\section*{A skyrmion too small for its wall formula}

\textbf{Lecturer.} The radius at the end of your page, 8.39 nm, is wrong. Write \textsc{wrong attempt} across the top before we read it. The algebra on the page is sound, and one line uses a premise that its own answer violates.

\textbf{Student.} I minimised an energy and checked that it was a minimum. What is left to be wrong?

\textbf{Lecturer.} The energy. Let us fix the conventions first. We treat a model film for a Ta/CoFeB/MgO stack with weak Dzyaloshinskii--Moriya interaction (DMI) and low anisotropy. Its assumed parameters are the exchange stiffness $A=$ 10⁻¹¹ J/m, the effective anisotropy $K=$ 20000 J/m$^3$ and the DMI constant $D=$ 0.0002 J/m$^2$. There is no applied field, and the dipolar energy enters through the local constant $K$ alone. The magnetisation direction is $\mathbf m=\sin\theta(r)\,\hat{\mathbf r}+\cos\theta(r)\,\hat{\mathbf z}$ and does not vary through the thickness $t$. The DMI energy density is $D[m_z\nabla\cdot\mathbf m-(\mathbf m\cdot\nabla)m_z]$ with $D>0$. Measured from the uniform state $\theta=0$, the energy is
\begin{equation}
E=2\pi t\int_0^\infty\left[A\left(\theta'^2+\frac{\sin^2\theta}{r^2}\right)+D\left(\theta'+\frac{\sin\theta\cos\theta}{r}\right)+K\sin^2\theta\right]r\,dr .
\label{energy}
\end{equation}

\textbf{Student.} And I used the $2\pi$-wall profile,
\begin{equation}
\tan\frac{\theta}{2}=\frac{\sinh(R/w)}{\sinh(r/w)} .
\label{profile}
\end{equation}
It runs from $\theta=\pi$ at the centre to $\theta=0$ far away. At $r=R$ the tangent is 1, so $\theta=\pi/2$ and $m_z=0$ there. That makes $R$ the radius and $w$ the wall width.

\textbf{Lecturer.} Good. Now scale the lengths: $s=r/w$ and $\rho=R/w$. The profile gives
\begin{equation}
\sin\theta=\frac{2\sinh\rho\,\sinh s}{\sinh^2 s+\sinh^2\rho},\qquad
\frac{d\theta}{ds}=-\coth s\,\sin\theta ,
\label{slope}
\end{equation}
and the energy becomes
\begin{equation}
\frac{E}{2\pi At}=I_A(\rho)-\frac{Dw}{A}\,I_D(\rho)+\frac{Kw^2}{A}\,I_K(\rho)
\label{scaled}
\end{equation}
with three pure-number integrals over $0<s<\infty$:
\begin{equation}
I_A=\int\sin^2\theta\left(s\coth^2 s+\frac1s\right)ds,\quad
I_D=\int\sin\theta\,(s\coth s-\cos\theta)\,ds,\quad
I_K=\int s\,\sin^2\theta\,ds .
\label{integrals}
\end{equation}
Up to here nothing has been approximated within the family of profiles. Read me your page.

\subsection*{Wrong attempt}

\textbf{Student.} Under protest. For a large radius the profile near the wall is $\sin\theta=\mathrm{sech}(s-\rho)$, and the slowly varying factors $s$ and $1/s$ can be taken at the wall. With $\int\mathrm{sech}^2u\,du=2$ and a total turn of $\pi$,
\begin{equation}
I_A=2\rho+\frac{2}{\rho},\qquad I_D=\pi\rho,\qquad I_K=2\rho .
\label{wallvalues}
\end{equation}
Putting these into the scaled energy gives
\begin{equation}
\frac12\,\frac{E}{2\pi t}=A\left(\frac Rw+\frac wR\right)-\frac{\pi}{2}DR+KwR .
\label{wallenergy}
\end{equation}
The derivatives with respect to $R$ and $w$ vanish when
\begin{equation}
A\left(\frac1w-\frac{w}{R^2}\right)+Kw=\frac{\pi D}{2},\qquad
A\left(\frac{1}{w^2}-\frac{1}{R^2}\right)=K .
\label{stationary}
\end{equation}
The second condition, multiplied by $w$, turns the first into $2Kw=\pi D/2$. So
\begin{equation}
w=\frac{\pi D/2}{2K},\qquad R=\frac{w}{\sqrt{1-(D/D_c)^2}},\qquad D_c=\frac{2\sqrt{AK}}{\pi/2},\qquad D<D_c .
\label{formula}
\end{equation}
For our film $D_c=$ 0.569 mJ/m$^2$ and $D/D_c=$ 0.351. That gives $w=$ 7.85 nm and $R=$ 8.39 nm.

\textbf{Lecturer.} Those last two numbers are the wrong answer. You said you checked that it is a minimum?

\textbf{Student.} I did. For the right-hand side of the wall energy, the second derivative in $R$ is $2Aw/R^3$, which is positive, and the determinant of the second derivatives at the stationary point is $AK(2/R)^2$, also positive. It is a minimum.

\textbf{Lecturer.} It is a minimum of the wall energy. Whether it is a minimum of the energy of your profile is a separate question, and you can answer it without redoing anything.

\subsection*{The symptom}

\textbf{Student.} How?

\textbf{Lecturer.} Stretch the texture uniformly. That keeps $\rho$ fixed and changes $w$. In the scaled energy the exchange term does not move, the DMI term goes as $w$ and the anisotropy term as $w^2$. At any minimum, then,
\begin{equation}
D\,I_D(\rho)=2Kw\,I_K(\rho),
\label{virial}
\end{equation}
which says that the DMI gain is twice the anisotropy cost.

\textbf{Student.} My answer satisfies that. Insert $I_D=\pi\rho$ and $I_K=2\rho$, and it reads $2Kw=\pi D/2$.

\textbf{Lecturer.} You have tested the approximation with itself. Take your $R$ and $w$, draw the profile they define, and integrate that profile. With $2Kw=\pi D/2$ the left side of the stretching condition divided by the right side is
\begin{equation}
\frac{D\,I_D}{2Kw\,I_K}=\frac{2}{\pi}\,\frac{I_D(\rho)}{I_K(\rho)} .
\label{ratio}
\end{equation}
At your $\rho=$ 1.07 it equals 1.15, where a minimum requires 1. The ratio is above 1, so the energy still falls when the texture is stretched. Your texture is not at rest.

\subsection*{The faulty line}

\textbf{Student.} Then which line is false? I can defend each one.

\textbf{Lecturer.} The line with the wall values of the three integrals. It was derived for $\rho\gg1$ and then used at $\rho=$ 1.07. Compare its values there with the integrals themselves:

\begin{center}
\begin{tabular}{lcc}
\hline
Integral & wall value & integrated profile\\
\hline
$I_A$ & 4.01 & 4.44\\
$I_D$ & 3.36 & 3.56\\
$I_K$ & 2.14 & 1.97\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} Every entry is off by less than a fifth. I would accept a radius that is off by a fifth. You are calling the answer wrong over a modest inaccuracy.

\textbf{Lecturer.} The values are close, but a minimum is set by slopes. Look at your exchange term, $2\rho+2/\rho$. What is its own minimum?

\textbf{Student.} It sits at $\rho=1$, with the value 4.

\textbf{Lecturer.} And it rises without bound as $\rho\to0$. That wall of energy keeps your $R$ above your $w$ for every $D$ below $D_c$. Now see whether the profile has such a wall. For any $s$,
\begin{equation}
s\coth^2s+\frac1s=2\coth s+\frac{(s\coth s-1)^2}{s} .
\label{square}
\end{equation}
Multiply by $\sin^2\theta$ and integrate. Since $\coth s\,\sin\theta\,ds=-d\theta$, the first term gives $2\int_0^\pi\sin\theta\,d\theta=$ 4, and
\begin{equation}
I_A(\rho)=4+\int_0^\infty\sin^2\theta\;\frac{(s\coth s-1)^2}{s}\,ds .
\label{floor}
\end{equation}
The remaining integral is positive for every $\rho>0$. Because $\sin\theta\le2\sinh\rho/\sinh s$, it tends to zero as $\rho\to0$.

\textbf{Student.} So the exchange energy goes down to 4 at small $\rho$, where mine goes to infinity.

\textbf{Lecturer.} Yes. The term $2/\rho$ came from taking $1/s$ at the wall, which presumes that the wall is far from the centre compared with its own width. Used at $\rho$ near 1, it supplies a repulsion that the profile does not have.

Where does the wall value of the exchange integral part from the integrated profile? The plot shows both against $\rho$, the only quantity they depend on, with your $\rho=$ 1.07 marked. They run together at the large-$\rho$ end, but towards small $\rho$ the wall value turns upwards while the integrated one sinks towards 4.

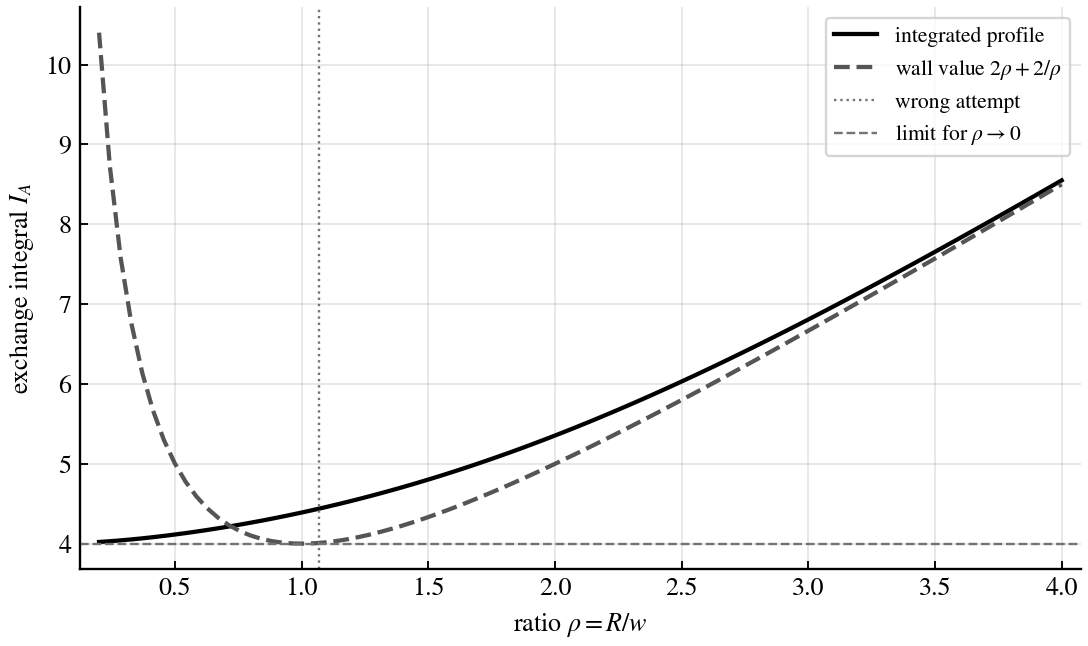

\subsection*{The mended derivation}

\textbf{Student.} Then I have no formula. Do I search over $R$ and $w$ blindly?

\textbf{Lecturer.} One of the two can be eliminated exactly. The scaled energy is a quadratic in $w$ with a positive coefficient of $w^2$. At fixed $\rho$ its minimum is the stretching condition solved for $w$:
\begin{equation}
w=\frac{D}{2K}\,\frac{I_D(\rho)}{I_K(\rho)} .
\label{mendedw}
\end{equation}
Put it back, and use $D/(2\sqrt{AK})=2D/(\pi D_c)$:
\begin{equation}
\frac{E}{2\pi At}=g(\rho)=I_A(\rho)-\left(\frac{2D}{\pi D_c}\right)^2\frac{I_D(\rho)^2}{I_K(\rho)} .
\label{reduced}
\end{equation}
What remains is a search in one variable. Minimise $g$ over $\rho$, then read off $w$, then $R=\rho w$.

\textbf{Student.} Let me check it against my page. With the wall values, $g=2\rho+2/\rho-2(D/D_c)^2\rho$. Its derivative vanishes at $1/\rho^2=1-(D/D_c)^2$, which is my formula again.

\textbf{Lecturer.} So the one change between your page and the mended derivation is that the integrals are now evaluated. For the film, minimising $g$ numerically gives $\rho=$ 0.283, and with it $w=$ 13.7 nm and $R=$ 3.86 nm.

\textbf{Student.} The radius went down and the width went up?

\textbf{Lecturer.} Both. The false repulsion is gone, so $\rho$ drops below 1, and the stretching condition then asks for a larger $w$.

\subsection*{The size of the error}

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & wrong attempt & mended\\
\hline
$R/w$ & 1.07 & 0.283\\
$w$ (nm) & 7.85 & 13.7\\
$R$ (nm) & 8.39 & 3.86\\
$E/(2\pi At)$ & 3.75 & 3.89\\
\hline
\end{tabular}
\end{center}

\textbf{Lecturer.} Your radius is 2.17 times the mended one, and your width is 0.575 times the mended one. These are results for the assumed parameters and for this family of profiles.

\textbf{Student.} One objection. My energy is lower than yours. By the variational principle, the lower energy wins.

\textbf{Lecturer.} The principle compares energies of actual profiles. Your entry is the wall energy at its minimum, which works out to $4\sqrt{1-(D/D_c)^2}$ in these units. It lies below the lowest value of $g$, so no profile in the family has that energy. Integrate the profile with your own $R$ and $w$, and you find 4.12, which is above the mended value. The mended energy, in turn, is an upper bound on the minimum of the original functional among profiles that run from $\pi$ to 0, because it belongs to one such profile.

\textbf{Student.} Then suppose I weaken the DMI further. Surely everything becomes small and the discrepancy goes away.

\textbf{Lecturer.} Follow the ratio $R/w$. Your formula sends it to 1 as $D\to0$. In $g$ the DMI term is multiplied by $(D/D_c)^2$ and fades, which leaves $I_A$. Choose any fixed $\delta>0$. For $\rho\ge\delta$, $I_A$ stays above 4 by a finite amount, and $I_D^2/I_K$ is bounded by a multiple of $I_A-4$, since both are continuous and grow linearly at large $\rho$. For small enough $D$, then, $g$ stays above 4 by a finite amount on that whole range, while at small $\rho$ it comes as close to 4 as we like. The minimum must lie below $\delta$. Hence $R/w\to0$, and the formula's ratio is too large by a factor that grows without limit.

\textbf{Student.} So I should throw the formula away.

\textbf{Lecturer.} No. Find out where its premise holds. Carry the exchange integral one step further. Set $s=\rho+u$ and expand $1/s$ in powers of $u/\rho$. The odd power drops out by symmetry, and $\int u^2\,\mathrm{sech}^2u\,du=\pi^2/6$, so
\begin{equation}
I_A=2\rho+\frac2\rho+\frac{\pi^2}{6\rho^3}+\dots
\label{next}
\end{equation}
The corrections to $I_D$ and $I_K$ come from the tail of the wall at the centre and are exponentially small in $\rho$. The minimum of $g$ now obeys
\begin{equation}
1-\left(\frac{D}{D_c}\right)^2=\frac{1}{\rho^2}+\left(\frac{\pi}{2\rho^2}\right)^2+\dots
\label{nextcondition}
\end{equation}
Let $\rho_0=1/\sqrt{1-(D/D_c)^2}$ be the formula's ratio. Solving for large $\rho_0$,
\begin{equation}
\frac Rw=\rho_0\left(1+\frac{\pi^2}{8\rho_0^2}+\dots\right).
\label{correction}
\end{equation}

\textbf{Student.} So the second term in the bracket is a test I can do by hand.

\textbf{Lecturer.} Do it for our film.

\textbf{Student.} With $\rho_0=$ 1.07 it is 1.08. The ``correction'' is as big as what it corrects.

\textbf{Lecturer.} Then the expansion tells you nothing about the radius except that you may not use it. Even its sign misleads here: it asks for a larger ratio, and the integrals gave a smaller one. Now take a large ratio, $R/w=$ 10. With the full integrals, $g'(\rho)=0$ holds there for $D/D_c=$ 0.9949. For this $D/D_c$ the formula gives $R/w=$ 9.871, and the bracket raises that to 9.996.

\textbf{Student.} There the formula stands. I concede the radius, then, but my derivation survives near $D_c$.

\textbf{Lecturer.} It does, under the condition you wrote in its first sentence: a large radius. Compute $\rho_0$ before you quote $R$. If $\pi^2/(8\rho_0^2)$ is not small compared with 1, evaluate the three integrals and minimise $g(\rho)$.